## Question

The adiabatic local-density exchange kernel of the electron gas does not depend on $q$, and the renormalised version cuts the Hartree-plus-exchange kernel off at $q=2k_F$. Why that wave vector? What is the truncated kernel in real space, and is it finite at $r=0$? And what does it do, compared with direct RPA, to the correlation part of a metal's cohesive energy?

## Answer

**Conventions.** I use Hartree atomic units, $\hbar=m_e=e^2/(4\pi\varepsilon_0)=1$. The system is a spin-unpolarised homogeneous electron gas of density $n=k_F^3/(3\pi^2)$. Fourier transforms are
$$f(q)=\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}f(r),\qquad f(r)=\int\frac{d^3q}{(2\pi)^3}\,e^{i\mathbf q\cdot\mathbf r}f(q),$$
so the Coulomb interaction $1/r$ becomes $v(q)=4\pi/q^2$.

### 1. The local exchange kernel

The Dirac exchange energy per volume is
$$e_x(n)=-\frac34\left(\frac3\pi\right)^{1/3}n^{4/3}.$$
The local approximation is $E_x=\int d^3r\,e_x(n(\mathbf r))$. The adiabatic approximation evaluates this functional at the instantaneous density. The kernel is then the second functional derivative, $e_x''(n)\,\delta(\mathbf r-\mathbf r')$, whose Fourier transform is the constant
$$e_x''(n)=-\frac13\left(\frac3\pi\right)^{1/3}n^{-2/3}.$$
Inserting $n^{-2/3}=(3\pi^2)^{2/3}/k_F^2$ gives
$$f_x=-\frac{\pi}{k_F^2}.$$

### 2. Why the cutoff is $2k_F$

The sum of Hartree and exchange kernels is
$$\frac{4\pi}{q^2}-\frac{\pi}{k_F^2}=\frac{\pi}{k_F^2}\left[\left(\frac{2k_F}{q}\right)^2-1\right].$$
It is positive for $q<2k_F$, zero at $q=2k_F$ and negative beyond. The renormalised kernel keeps the part up to the zero:
$$\boxed{f_{Hx}(q)=\left(\frac{4\pi}{q^2}-\frac{\pi}{k_F^2}\right)\theta(k_c-q),\qquad k_c=2k_F}$$
Because the cut is made at the zero, $f_{Hx}(q)$ is continuous there. Subtracting $v(q)$ shows what has happened to exchange alone: it is still $-\pi/k_F^2$ below $k_c$, but it equals $-4\pi/q^2$ above $k_c$, where it cancels the Hartree term.

### 3. The kernel in real space

For a function of $q=|\mathbf q|$, the angular integral of $e^{i\mathbf q\cdot\mathbf r}$ is $4\pi\sin(qr)/(qr)$. Hence
$$f_{Hx}(r)=\frac{1}{2\pi^2r}\int_0^{k_c}dq\,q\sin(qr)\left(\frac{4\pi}{q^2}-\frac{\pi}{k_F^2}\right).$$

The Hartree part follows from the substitution $t=qr$:
$$\frac{2}{\pi r}\int_0^{k_c}dq\,\frac{\sin(qr)}{q}=\frac{2}{\pi r}\,\mathrm{Si}(k_cr),\qquad \mathrm{Si}(z)=\int_0^z\frac{\sin t}{t}\,dt.$$

The exchange part needs one integration by parts:
$$\int_0^{k_c}dq\,q\sin(qr)=-\frac{k_c\cos(k_cr)}{r}+\frac{\sin(k_cr)}{r^2}=\frac{\sin(k_cr)-k_cr\cos(k_cr)}{r^2}.$$

Together,
$$\boxed{f_{Hx}(r)=\frac{2}{\pi r}\,\mathrm{Si}(k_cr)-\frac{\pi}{k_F^2}\,\frac{\sin(k_cr)-k_cr\cos(k_cr)}{2\pi^2r^3}}$$

**At the origin.** For small $z$, $\mathrm{Si}(z)=z+O(z^3)$ and $\sin z-z\cos z=z^3/3+O(z^5)$. Therefore
$$f_{Hx}(0)=\frac{2k_c}{\pi}-\frac{k_c^3}{6\pi k_F^2}=\frac{4k_F}{\pi}-\frac{4k_F}{3\pi}=\frac{8k_F}{3\pi}.$$
The truncation has removed both the $1/r$ divergence of the Hartree kernel and the delta function of the local exchange kernel.

**At large distance.** Use $\mathrm{Si}(z)=\pi/2-\cos z/z-\sin z/z^2+O(z^{-3})$. The terms in $\cos(k_cr)/r^2$ have the total coefficient
$$-\frac{2}{\pi k_c}+\frac{k_c}{2\pi k_F^2},$$
which vanishes at $k_c=2k_F$. The terms in $\sin(k_cr)/r^3$ add up, and
$$f_{Hx}(r)=\frac1r-\frac{\sin(2k_Fr)}{\pi k_F^2r^3}+O(r^{-4}).$$
So the Coulomb tail survives, and continuity at the cutoff eliminates the $1/r^2$ oscillation.

At what distance does the truncated kernel depart from the Coulomb interaction? The plot shows both in units of $k_F$ against $k_Fr$, so that the curves hold for any density. They run close together at large distance and separate around $k_Fr=1$, below which $f_{Hx}$ levels off at $8k_F/(3\pi)$ while $1/r$ keeps rising.

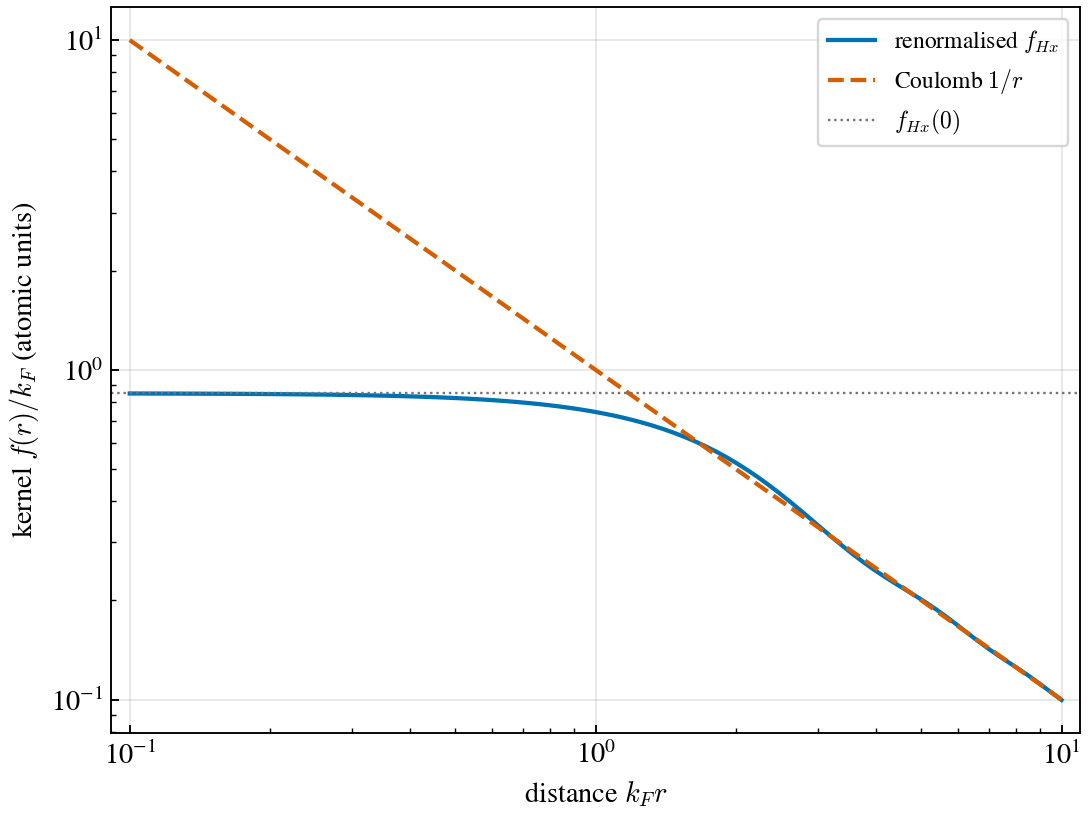

### 4. From the kernel to the correlation energy

Scale the interaction to $\lambda/r$ with $0\le\lambda\le1$ and hold the density fixed. The Hartree and exchange functionals are linear in the interaction, so the kernel becomes $\lambda f_{Hx}$ with the same $k_c$. I drop the correlation kernel. The Dyson equation then gives
$$\chi_\lambda=\frac{\chi_0}{1-\lambda f_{Hx}\chi_0}.$$
The adiabatic-connection fluctuation-dissipation theorem gives the correlation energy per electron:
$$\varepsilon_c=-\frac1n\int_0^1d\lambda\int_0^\infty\frac{d\omega}{2\pi}\int\frac{d^3q}{(2\pi)^3}\,v(q)\left[\chi_\lambda(q,i\omega)-\chi_0(q,i\omega)\right].$$

**The non-interacting response.** Write $\chi_0(q,i\omega)=-X$ and $\Delta=\mathbf k\cdot\mathbf q+q^2/2$. Combining the two occupation terms of the Lindhard response, with $\mathbf k\to-\mathbf k-\mathbf q$ in the second, gives
$$X=4\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,\frac{\Delta}{\Delta^2+\omega^2}.$$
The same substitution reverses the sign of $\Delta$, so contributions with both $\mathbf k$ and $\mathbf k+\mathbf q$ occupied cancel in pairs. The rest have $|\mathbf k+\mathbf q|>k_F$, hence $\Delta>0$, and so $X>0$.

Now set $q=xk_F$, $\omega=xu\,k_F^2$, and let $z$ be the component of $\mathbf k/k_F$ along $\mathbf q$. The disc at fixed $z$ has area $\pi k_F^2(1-z^2)$, which leaves
$$X=\frac{k_F}{2\pi^2}L(x,u),\qquad L=\frac1x\int_{-1}^{1}dz\,\frac{(1-z^2)(z+x/2)}{(z+x/2)^2+u^2}.$$
With $y=z+x/2$ the integrand divides out to
$$\left(1+u^2-\frac{x^2}{4}\right)\frac{y}{y^2+u^2}+x-y-\frac{xu^2}{y^2+u^2}.$$
Integrating from $y=-1+x/2$ to $y=1+x/2$, and writing the logarithm as an inverse hyperbolic tangent, gives
$$L=1+\frac{1+u^2-x^2/4}{x}\,\mathrm{artanh}\frac{x}{1+u^2+x^2/4}-u\left[\arctan\frac{1+x/2}{u}+\arctan\frac{1-x/2}{u}\right].$$

**The coupling integral.** Where $f_{Hx}>0$,
$$\int_0^1d\lambda\,(\chi_\lambda-\chi_0)=\int_0^1d\lambda\left(X-\frac{X}{1+\lambda f_{Hx}X}\right)=X-\frac{\ln(1+f_{Hx}X)}{f_{Hx}}.$$
Where $f_{Hx}=0$, $\chi_\lambda=\chi_0$ and the contribution is zero. Wave vectors above $2k_F$ therefore drop out.

**The scaled energy.** In the variables $x$ and $u$,
$$\frac{v}{f_{Hx}}=\frac{1}{1-x^2/4},\qquad A\equiv f_{Hx}X=\frac{2L}{\pi k_Fx^2}\left(1-\frac{x^2}{4}\right).$$
The measure is $d^3q\,d\omega=4\pi k_F^5x^3\,dx\,du$. Combined with $1/n=3\pi^2/k_F^3$, this yields
$$\varepsilon_c=\frac{3k_F^2}{4\pi}\int_0^2dx\,x^3\int_0^\infty du\,\frac{\ln(1+A)-A}{1-x^2/4}.$$
Direct RPA uses $v$ in place of $f_{Hx}$. Both factors $1-x^2/4$ are then replaced by 1, and $x$ runs to infinity.

**Sign of the change.** The coupling integrand can be written as
$$\chi_\lambda-\chi_0=\frac{\lambda fX^2}{1+\lambda fX},$$
which increases with $f$ for $f\ge0$. Since $0\le f_{Hx}(q)<v(q)$ at every $q>0$, the renormalised kernel gives a less negative $\varepsilon_c$ than direct RPA at any density.

### 5. Illustration: cohesive energy of a model wiring metal

Take a model wiring metal with one conduction electron per atom, and treat these electrons as a homogeneous gas of assumed density 8 × 10²² cm⁻³. Its cohesive energy per atom is
$$E_{coh}=E_{atom}-\frac{E_{metal}}{N}.$$
The metal's energy per atom contains $\varepsilon_c$ once, so $\varepsilon_c$ enters $E_{coh}$ as $-\varepsilon_c$.

The density fixes the kernel:

- $k_F=(3\pi^2n)^{1/3}$ = 13.3 nm⁻¹, or 0.705 in atomic units
- $k_c=2k_F$ = 26.7 nm⁻¹
- $f_{Hx}(r=0)=8k_F/(3\pi)$ = 16.3 eV

Evaluating the double integrals numerically gives these contributions to $\varepsilon_c$, in eV per electron:

| Kernel | $q<2k_F$ | $q>2k_F$ | Total |
|---|---|---|---|
| Direct RPA | −1.33 | −0.159 | −1.49 |
| Renormalised Hartree-exchange | −1.05 | 0 | −1.05 |

The bulk correlation contribution to the model's cohesive energy is thus 1.49 eV per atom in direct RPA and 1.05 eV per atom with the renormalised kernel. With $E_{atom}$ and all other terms in $E_{metal}$ held fixed, **changing the kernel lowers the cohesive energy by 0.445 eV per atom**.